\section{Stability of a silicide between two neighbours}

An intermediate silicide is stable against its two neighbours when its free energy lies below the straight line that joins theirs. The model on this page has three silicides, with the compositions Ni$_2$Si, NiSi and NiSi$_2$, and gives each phase one energy and one vibration frequency. It can be solved in closed form, and its parameters are assumed. Its numbers therefore describe the model and are not data for nickel silicides.

\subsection{Conventions}

\begin{itemize}
\item $x$ is the atomic fraction of silicon: the number of Si atoms divided by the number of all atoms. Ni$_2$Si has $x_1=1/3$, NiSi has $x=1/2$ and NiSi$_2$ has $x_2=2/3$.
\item $g(x)$ is the Gibbs free energy of formation \emph{per atom}, measured from solid Ni and solid Si at the same temperature and pressure. Hence $g(0)=g(1)=0$.
\item Each silicide is a line compound, with one fixed composition.
\item Phases are bulk phases. Interface and strain energies are set to zero, so the free energy of a mixture is the sum over its phases.
\item Temperature, pressure and the numbers of Ni and Si atoms are fixed. Equilibrium is then the state of lowest Gibbs free energy.
\end{itemize}

\subsection{The general statement}

Let $x_1<x<x_2$. A mixture of the two neighbours with overall silicon fraction $x$ has atom fractions $\varphi_1$ and $\varphi_2$ in the two phases. They obey $\varphi_1+\varphi_2=1$ and $\varphi_1x_1+\varphi_2x_2=x$, which gives the lever rule
\begin{equation}
\varphi_1=\frac{x_2-x}{x_2-x_1},\qquad \varphi_2=\frac{x-x_1}{x_2-x_1}.
\label{eq:lever}
\end{equation}
The free energy per atom of this mixture is the height of the chord at $x$:
\begin{equation}
g_{\mathrm{ch}}(x)=\frac{(x_2-x)\,g(x_1)+(x-x_1)\,g(x_2)}{x_2-x_1}.
\label{eq:chord}
\end{equation}

Now let a fraction $\xi$ of all atoms sit in the intermediate compound, with $0\le\xi\le1$. The remaining atoms also have the mean composition $x$, so they divide between the neighbours according to (\ref{eq:lever}). The total free energy per atom is
\begin{equation}
G(\xi)=(1-\xi)\,g_{\mathrm{ch}}(x)+\xi\,g(x)=g_{\mathrm{ch}}(x)-\xi\,\Delta,
\qquad \Delta=g_{\mathrm{ch}}(x)-g(x).
\label{eq:G}
\end{equation}
This function is linear in $\xi$, and the sign of $\Delta$ decides where its minimum lies:
\begin{itemize}
\item $\Delta>0$: the minimum is at $\xi=1$, and the compound is stable against its neighbours.
\item $\Delta<0$: the minimum is at $\xi=0$, and the compound lowers the free energy by decomposing into its neighbours.
\item $\Delta=0$: every $\xi$ has the same free energy, and the three phases can coexist.
\end{itemize}
The condition for a stable intermediate silicide is therefore
\begin{equation}
g(x)<\frac{(x_2-x)\,g(x_1)+(x-x_1)\,g(x_2)}{x_2-x_1}.
\label{eq:cond}
\end{equation}
The gap $\Delta$ is the free energy released per atom when the compound forms \emph{from its two neighbours}. The free energy released when it forms from the elements is a different quantity, $-g(x)$.

The gap does not depend on the reference states. Adding $a+bx$ to the free energy of every phase raises the chord and the compound by the same amount, because the chord of a straight line is that line.

\subsection{When the condition is also sufficient}

Stability against the neighbours is necessary for stability against all phases. It is sufficient if $x_1$ and $x_2$ are adjacent corners of the lower convex hull formed by all the \emph{other} phases. That hull gives the lowest free energy which mixtures of the other phases can reach. Between two adjacent corners it coincides with their chord, so a compound below the chord lies below every such mixture.

With a finite list of phases this can be checked pair by pair. The free energy is linear in the atom fractions of the phases, and there are two linear constraints, one for each element. By the fundamental theorem of linear programming, a minimum is reached with at most two phases present.

\subsection{The smallest model}

\textbf{Balance of atoms.} For NiSi between Ni$_2$Si and NiSi$_2$, equation (\ref{eq:lever}) gives $\varphi_1=\varphi_2=1/2$. The smallest reaction in whole formula units involves six atoms:
\begin{equation}
\mathrm{Ni_2Si}+\mathrm{NiSi_2}\rightarrow 3\,\mathrm{NiSi}.
\label{eq:reaction}
\end{equation}
Write $g_1$, $g$ and $g_2$ for the three free energies per atom. The gap is
\begin{equation}
\Delta=\frac{g_1+g_2}{2}-g .
\label{eq:gap}
\end{equation}

\textbf{Free energy of one phase.} In phase $i$ every atom is bound to its site by three independent harmonic oscillators of angular frequency $\omega_i$, and $w_i=\hbar\omega_i$ is their energy quantum. The energy of formation per atom with all atoms at rest is $\epsilon_i$. The frequencies do not depend on volume and the pressure is zero, so the Gibbs and Helmholtz free energies are equal. Every atom has a fixed sublattice, so there is no configurational entropy.

The motion is treated classically. One oscillator of mass $m$ has the partition function
\begin{equation}
z_i=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}\!\!dp\int_{-\infty}^{\infty}\!\!dq\;
\exp\!\left[-\frac{p^2/2m+m\omega_i^2q^2/2}{k_{\mathrm B}T}\right]
=\frac{k_{\mathrm B}T}{w_i}.
\label{eq:z}
\end{equation}
The mass cancels, so Ni and Si atoms with equal frequency contribute equally. Three oscillators per atom add $-3k_{\mathrm B}T\ln z_i$ to $\epsilon_i$. Both elements are given the same quantum $w_0$ and zero energy at rest. Subtracting their free energy leaves
\begin{equation}
g_i=\epsilon_i+3k_{\mathrm B}T\ln\frac{w_i}{w_0}.
\label{eq:gi}
\end{equation}

\textbf{Closed solution.} Let $\epsilon$ and $w$ without index belong to NiSi. Inserting (\ref{eq:gi}) into (\ref{eq:gap}) removes $w_0$ and gives
\begin{equation}
\Delta(T)=\Delta_\epsilon-\frac{3}{2}k_{\mathrm B}T\ln\frac{w^2}{w_1w_2},
\qquad
\Delta_\epsilon=\frac{\epsilon_1+\epsilon_2}{2}-\epsilon .
\label{eq:DT}
\end{equation}
The first term is the gap in energy. The second is $-T$ times the entropy per atom by which the mixture of neighbours exceeds NiSi. If $\Delta_\epsilon>0$ and $w^2>w_1w_2$, the gap falls linearly with temperature and vanishes at
\begin{equation}
T^{*}=\frac{2\,\Delta_\epsilon}{3k_{\mathrm B}\ln\left[w^2/(w_1w_2)\right]}.
\label{eq:Tstar}
\end{equation}
In this case NiSi is stable against its neighbours below $T^{*}$ and unstable above it.

\subsection{Numbers}

The energies $\epsilon_i$ and quanta $w_i$ in the table are assumed, as is the quantum $w_0=26$ meV of the elements. The free energies follow from (\ref{eq:gi}) at two chosen temperatures. All entries except $x$ are in meV, and $\epsilon_i$ and $g_i$ are per atom.

\begin{center}
\begin{tabular}{lccccc}
\hline
Phase & $x$ & $\epsilon_i$ & $w_i$ & $g_i$ at 700 K & $g_i$ at 1300 K\\
\hline
Ni$_2$Si & $1/3$ & $-450$ & $24$ & $-464.5$ & $-476.9$\\
NiSi & $1/2$ & $-430$ & $28$ & $-416.6$ & $-405.1$\\
NiSi$_2$ & $2/3$ & $-330$ & $25$ & $-337.1$ & $-343.2$\\
\hline
\end{tabular}
\end{center}

The energy gap is $\Delta_\epsilon=40.0$ meV per atom, and the logarithm in (\ref{eq:DT}) is $0.267$. The two temperatures give opposite signs:
\begin{equation}
\Delta(700\ \mathrm{K})=15.8\ \mathrm{meV},\qquad
\Delta(1300\ \mathrm{K})=-4.9\ \mathrm{meV}.
\end{equation}
The change of sign lies at $T^{*}=1157$ K. At 700 K, NiSi is below the chord and the neighbours react to form it. At 1300 K it is above the chord, and the mixture of Ni$_2$Si and NiSi$_2$ has the lower free energy. NiSi still has a negative free energy of formation from the elements at 1300 K. A negative $g(x)$ is therefore not enough for stability.

\subsection{Comparison with the general statement}

The comparison minimises the free energy over all phases of the model, including the elements, without assuming that the neighbours matter most. With equal numbers of Ni and Si atoms, four pairs of phases and NiSi alone can satisfy the atom balance. The atom fractions are listed in the order of the phases, and the free energies are in meV per atom.

\begin{center}
\begin{tabular}{lccc}
\hline
Phases present & Atom fractions & 700 K & 1300 K\\
\hline
Ni + Si & $1/2,\ 1/2$ & $0$ & $0$\\
Ni + NiSi$_2$ & $1/4,\ 3/4$ & $-252.8$ & $-257.4$\\
Ni$_2$Si + Si & $3/4,\ 1/4$ & $-348.4$ & $-357.7$\\
Ni$_2$Si + NiSi$_2$ & $1/2,\ 1/2$ & $-400.8$ & $-410.0$\\
NiSi & $1$ & $-416.6$ & $-405.1$\\
\hline
\end{tabular}
\end{center}

At both temperatures the pair Ni$_2$Si + NiSi$_2$ is the lowest of the four pairs. Its free energy is the chord height (\ref{eq:chord}) at $x=1/2$. The full minimisation therefore reduces to condition (\ref{eq:cond}): NiSi has the lowest free energy at 700 K and loses to its neighbours at 1300 K. The difference between the last two rows is $\Delta$, as (\ref{eq:G}) requires.

\subsection{The same gap as a window of chemical potential}

Let the solid exchange atoms with a reservoir at constant total atom number, and let $\delta=\mu_{\mathrm{Si}}-\mu_{\mathrm{Ni}}$, with each chemical potential measured from its pure element. Replacing a Ni atom by a Si atom takes the free energy $\delta$ from the reservoir. The stable phase is then the one with the lowest $g(x)-x\delta$. NiSi wins against both neighbours if
\begin{equation}
\frac{g(x)-g(x_1)}{x-x_1}<\delta<\frac{g(x_2)-g(x)}{x_2-x}.
\label{eq:window}
\end{equation}
The bounds are the slopes of the two lines that join NiSi to its neighbours. Their difference is
\begin{equation}
\delta_{\max}-\delta_{\min}=\frac{x_2-x_1}{(x-x_1)(x_2-x)}\,\Delta ,
\label{eq:width}
\end{equation}
which equals $12\,\Delta$ for the three compositions used here. The prefactor is positive, so the window is open exactly when (\ref{eq:cond}) holds. At 700 K the model window runs from $287$ to $477$ meV.

\subsection{Atoms and formula units}

The chord must be drawn with free energies per atom, because the weights in (\ref{eq:lever}) are fractions of atoms. The formula units contain three, two and three atoms. Reaction (\ref{eq:reaction}) therefore changes the free energy by
\begin{equation}
\Delta G=3\,(2g)-3g_1-3g_2=-6\,\Delta .
\end{equation}
Each formula unit of NiSi accounts for $2\Delta$, which at 700 K is $3.05$ kJ per mole of NiSi.

Averaging the free energies per formula unit of the neighbours and subtracting that of NiSi gives a different quantity:
\begin{equation}
\frac{3g_1+3g_2}{2}-2g=3\,\Delta+g .
\end{equation}
At 700 K this is $-369$ meV. Its negative sign would reject a compound that the correct balance shows to be stable.

\subsection{Quantised oscillators}

The chord condition does not use the classical approximation; the formula for $g_i$ does. A quantised oscillator has levels $(n+1/2)w_i$ with $n=0,1,2,\dots$, and its partition function is the geometric sum
\begin{equation}
z_i=\sum_{n=0}^{\infty}e^{-(n+1/2)w_i/k_{\mathrm B}T}=\frac{1}{2\sinh(w_i/2k_{\mathrm B}T)} .
\end{equation}
The gap becomes
\begin{equation}
\Delta_{\mathrm q}(T)=\Delta_\epsilon-\frac{3}{2}k_{\mathrm B}T\,
\ln\frac{\sinh^2(w/2k_{\mathrm B}T)}{\sinh(w_1/2k_{\mathrm B}T)\,\sinh(w_2/2k_{\mathrm B}T)} .
\label{eq:quant}
\end{equation}
For $T\to0$ each hyperbolic sine tends to half an exponential, and the zero-point energies remain:
\begin{equation}
\Delta_{\mathrm q}(0)=\Delta_\epsilon+\frac{3}{2}\left(\frac{w_1+w_2}{2}-w\right).
\end{equation}
With the same parameters this limit is $34.8$ meV, against $40.0$ meV in the classical model. At 700 K the quantised gap is $15.4$ meV, and it vanishes at $1150$ K. The sign of the gap, and with it the stable state, agrees with the classical result at both temperatures in the tables.

The free-energy gap per atom is plotted against temperature for the classical and the quantised oscillators, with $\Delta_\epsilon=40.0$ meV, $w_1=24$ meV, $w=28$ meV and $w_2=25$ meV held fixed. The classical gap falls along a straight line, while the quantised gap starts lower, is flat at low temperature and then approaches that line. Both curves cross zero close to $T^{*}$, with NiSi stable against its neighbours on the left of the crossing and unstable on the right.

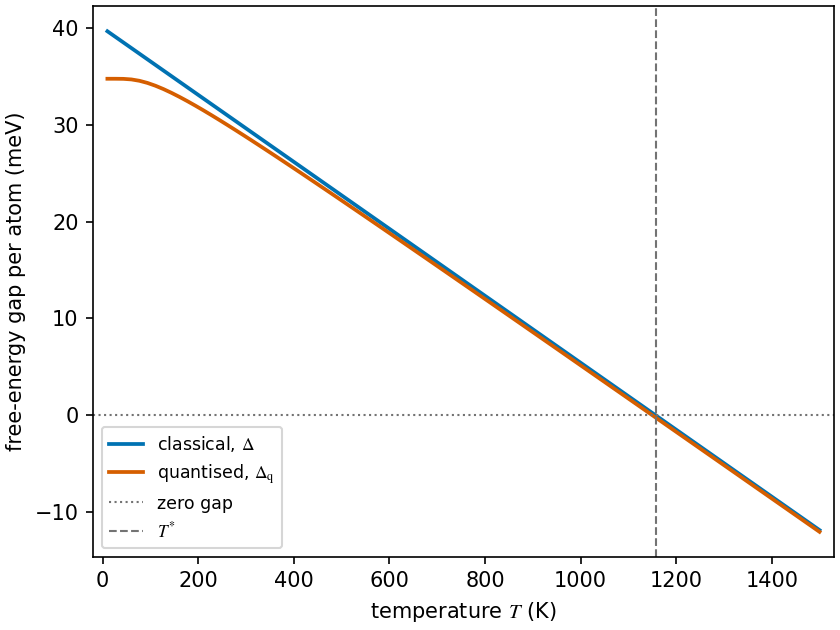

\subsection{Worked questions}

\textbf{1. How far may the energies shift before NiSi becomes unstable at 700 K?} Equation (\ref{eq:gap}) contains $g$ with weight one and $g_1$ with weight one half. Raising $\epsilon$ by $\Delta=15.8$ meV per atom closes the gap. Lowering $\epsilon_1$ alone must reach $2\Delta=31.6$ meV per atom to do the same.

\textbf{2. How stiff may NiSi be at 700 K?} Setting (\ref{eq:DT}) to zero and solving for $w$ gives
\begin{equation}
w_{\max}=\sqrt{w_1w_2}\;\exp\!\left(\frac{\Delta_\epsilon}{3k_{\mathrm B}T}\right),
\end{equation}
which is $30.6$ meV. The assumed $w=28$ meV is below this limit, in agreement with the positive gap.

\textbf{3. What forms at 700 K if the overall silicon fraction is $2/5$?} This composition lies between Ni$_2$Si and NiSi. Let $\xi$ be the atom fraction in NiSi and $1-\xi$ that in Ni$_2$Si. The silicon balance $(1-\xi)/3+\xi/2=2/5$ gives $\xi=2/5$. Without NiSi, the same atoms would form Ni$_2$Si and NiSi$_2$ with atom fractions $4/5$ and $1/5$. The difference in free energy per atom is
\begin{equation}
\left(\frac{4}{5}g_1+\frac{1}{5}g_2\right)-\left(\frac{3}{5}g_1+\frac{2}{5}g\right)=\frac{2}{5}\,\Delta ,
\end{equation}
or $6.3$ meV. The driving force per atom of the whole solid is the gap multiplied by the fraction of atoms that end up in NiSi.